# Can ammonia reverse a copper–nickel pair?

Copper and nickel are exposed side by side on a polished surface, in electrical contact, under a slurry that contains ammonia. Ammonia binds the dissolved ions of both metals and so lowers both reversible potentials. The galvanic order reverses if copper's potential falls below nickel's. This page tests that for a model pair, then for a second model pair with a smaller potential gap.

## Problem

**Conditions.** The temperature is 298 K. The total dissolved metal is held at $C_\mathrm{Cu}$ = 1 mol/m³ and $C_\mathrm{Ni}$ = 0.1 mol/m³. The free ammonia concentration, meaning NH₃ that is neither protonated nor bound to a metal, is $[\mathrm L]$ = 500 mol/m³. The standard concentration is $c^\circ$ = 1000 mol/m³.

**Model.** Each metal dissolves as a divalent ion, $n=2$. The dissolved species are the free ion $\mathrm M^{2+}$ and the complexes $\mathrm{ML}_q^{2+}$, with $q$ up to 4 for copper and up to 6 for nickel. Activities equal concentrations divided by $c^\circ$, and complexation is at equilibrium.

All potentials are reduction potentials against the standard hydrogen electrode. The standard potentials are assumed: $E^\circ_\mathrm{Cu}$ = 0.34 V and $E^\circ_\mathrm{Ni}$ = −0.26 V. The overall stability constants are assumed too:

| $q$ | $\log_{10}\beta_{\mathrm{Cu},q}$ | $\log_{10}\beta_{\mathrm{Ni},q}$ |
|---|---|---|
| 1 | 4.0 | 2.7 |
| 2 | 7.5 | 4.9 |
| 3 | 10.3 | 6.6 |
| 4 | 12.0 | 7.7 |
| 5 | – | 8.3 |
| 6 | – | 8.3 |

They are dimensionless, with $x=[\mathrm L]/c^\circ$:

$$\beta_{j,q}=\frac{[\mathrm{M}_j\mathrm L_q^{2+}]}{[\mathrm M_j^{2+}]\,x^q}.$$

**Questions.**

1. Which metal has the lower reversible potential at the stated ammonia concentration?
2. Can any other free ammonia concentration reverse the order?
3. A second model pair has the same stability constants and dissolved totals, but an assumed ligand-free potential gap of 0.10 V. Over what range of free ammonia is its order reversed?

## Solution

### The potential shift

For $\mathrm M_j^{2+}+2e^-\rightleftharpoons \mathrm M_j$, the Nernst equation contains the free ion:

$$E_j=E_j^\circ+\frac{RT}{2F}\ln\frac{[\mathrm M_j^{2+}]}{c^\circ}.$$

The total dissolved metal is the sum over the free ion and its complexes:

$$C_j=[\mathrm M_j^{2+}]\,\alpha_j(x),\qquad \alpha_j(x)=1+\sum_{q\ge1}\beta_{j,q}x^q.$$

Substituting $[\mathrm M_j^{2+}]=C_j/\alpha_j$ gives

$$E_j(x)=E_j^\circ+\frac{RT}{2F}\ln\frac{C_j}{c^\circ}-s_j(x),\qquad s_j(x)=\frac{RT}{2F}\ln\alpha_j(x).$$

At fixed $C_j$, the ligand therefore lowers the potential by $s_j$.

### The reversal condition

Let $G(x)=E_\mathrm{Cu}(x)-E_\mathrm{Ni}(x)$. Without ligand both $\alpha_j$ equal 1, and the gap is

$$G_0=E^\circ_\mathrm{Cu}-E^\circ_\mathrm{Ni}+\frac{RT}{2F}\ln\frac{C_\mathrm{Cu}}{C_\mathrm{Ni}}.$$

With ligand,

$$G(x)=G_0-D(x),\qquad D(x)=s_\mathrm{Cu}(x)-s_\mathrm{Ni}(x)=\frac{RT}{2F}\ln\frac{\alpha_\mathrm{Cu}(x)}{\alpha_\mathrm{Ni}(x)}.$$

The potentials are equal when $D=G_0$. For $G_0>0$, the order is reversed when $D>G_0$. What counts is how much more the ligand lowers the initially nobler metal than the other one.

### Question 1: the stated slurry

The voltage scale is $RT/2F$ = 12.8 mV, and $x$ = 0.500. The ligand-free gap is

$G_0$ = (0.34 V) − (−0.26 V) + (12.8 mV) × ln(10) = 0.630 V.

The shifts are

- copper: $s_\mathrm{Cu}$ = (12.8 mV) × ln(6.50 × 10¹⁰) = 319.7 mV
- nickel: $s_\mathrm{Ni}$ = (12.8 mV) × ln(1.30 × 10⁷) = 210.3 mV

The resulting potentials are $E_\mathrm{Cu}$ = -0.068 V and $E_\mathrm{Ni}$ = -0.589 V. The gap has shrunk by $D$ = 109.4 mV to $G$ = 0.520 V.

**Nickel still has the lower potential.** The reaction $\mathrm{Ni}+\mathrm{Cu(II)}\to\mathrm{Cu}+\mathrm{Ni(II)}$ has the Gibbs energy $\Delta G_\mathrm r=-2FG$ = −100 kJ/mol. Nickel is therefore the thermodynamic anode of this model pair.

### Question 2: any ammonia concentration

An upper bound on $D$ settles this without a scan. Set $\beta_{j,0}=1$ and let $r$ be the largest ratio $\beta_{\mathrm{Cu},q}/\beta_{\mathrm{Ni},q}$ for $q=0,\dots,4$. Since every term is positive or zero,

$$\alpha_\mathrm{Cu}=\sum_{q=0}^{4}\beta_{\mathrm{Cu},q}x^q\le r\sum_{q=0}^{4}\beta_{\mathrm{Ni},q}x^q\le r\,\alpha_\mathrm{Ni}.$$

Hence $D(x)\le (RT/2F)\ln r$ at every $x$. In the table the largest ratio occurs at $q=4$, which gives

$D$ ≤ (12.8 mV) × ln(2.00 × 10⁴) = 127.1 mV.

This is below $G_0$ = 629.6 mV. **No free ammonia concentration reverses the copper–nickel model pair at these dissolved totals.**

### Question 3: the pair with a smaller gap

First find the largest value of $D$. Differentiating $\ln\alpha_j$ gives the mean number of ligands per dissolved metal ion:

$$\bar\nu_j=\frac{d\ln\alpha_j}{d\ln x}=\frac{1}{\alpha_j}\sum_{q\ge1}q\,\beta_{j,q}x^q,\qquad \frac{dD}{d\ln x}=\frac{RT}{2F}\left(\bar\nu_\mathrm{Cu}-\bar\nu_\mathrm{Ni}\right).$$

A stationary point requires equal mean ligand numbers. Equivalently, the polynomial

$$P(x)=\alpha_\mathrm{Cu}'\alpha_\mathrm{Ni}-\alpha_\mathrm{Cu}\alpha_\mathrm{Ni}'$$

must vanish. With the tabulated constants, its coefficients are positive from $x^0$ to $x^6$ and negative from $x^7$ to $x^9$. They change sign once, so Descartes' rule of signs gives one positive root. There $D$ passes from rising to falling, which makes the root the maximum.

Solving $\bar\nu_\mathrm{Cu}=\bar\nu_\mathrm{Ni}$ numerically gives

- $[\mathrm L]$ = 118 mol/m³ at the maximum
- $D_\mathrm{max}$ = 118.4 mV

The second pair's gap, 100 mV, lies below this maximum. As $x\to0$, $D\to0$. As $x\to\infty$, $\alpha_\mathrm{Cu}/\alpha_\mathrm{Ni}$ falls as $x^{-2}$, so $D\to-\infty$. The curve therefore crosses the gap twice, once on each side of its maximum. The crossings satisfy

$$\frac{\alpha_\mathrm{Cu}(x)}{\alpha_\mathrm{Ni}(x)}=\exp\!\left(\frac{2FG_0}{RT}\right),$$

where $G_0$ is now the second pair's gap. The right-hand side is 2410, and the numerical roots are

- lower crossing: $[\mathrm L]$ = 12.6 mol/m³
- upper crossing: $[\mathrm L]$ = 949 mol/m³

**The second pair is reversed between these two concentrations.** The stated slurry, at 500 mol/m³, lies inside the window: there $G$ = -9.4 mV. Above the upper crossing the original order returns, because nickel's complexes can take up six ligands and copper's four.

Free ammonia concentration $[\mathrm L]$ runs along the logarithmic axis of the figure, which shows $D$ at 298 K with the tabulated stability constants. The horizontal line is the second pair's ligand-free gap of 100 mV. The curve rises above this line at the lower crossing, passes its maximum and falls below the line again at the upper crossing, so the order is reversed only between the two.

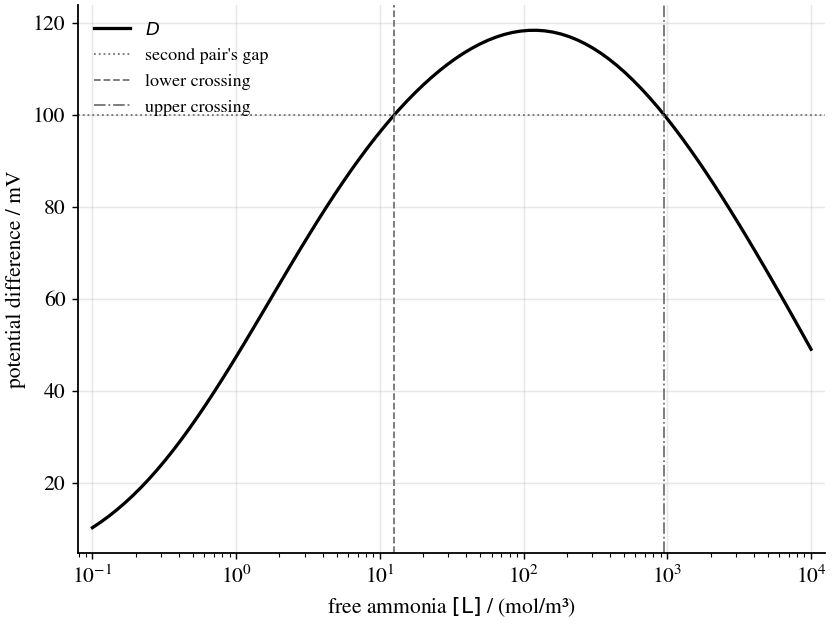

## Result

| Model pair | Ligand-free gap / mV | Largest $D$ / mV | Reversal |
|---|---|---|---|
| Copper–nickel | 629.6 | 118.4 | None |
| Smaller gap | 100.0 | 118.4 | Between the two crossings |

These results belong to the models with their assumed potentials and stability constants. They give the thermodynamic order of the pairs, and the derivation contains no dissolution rates.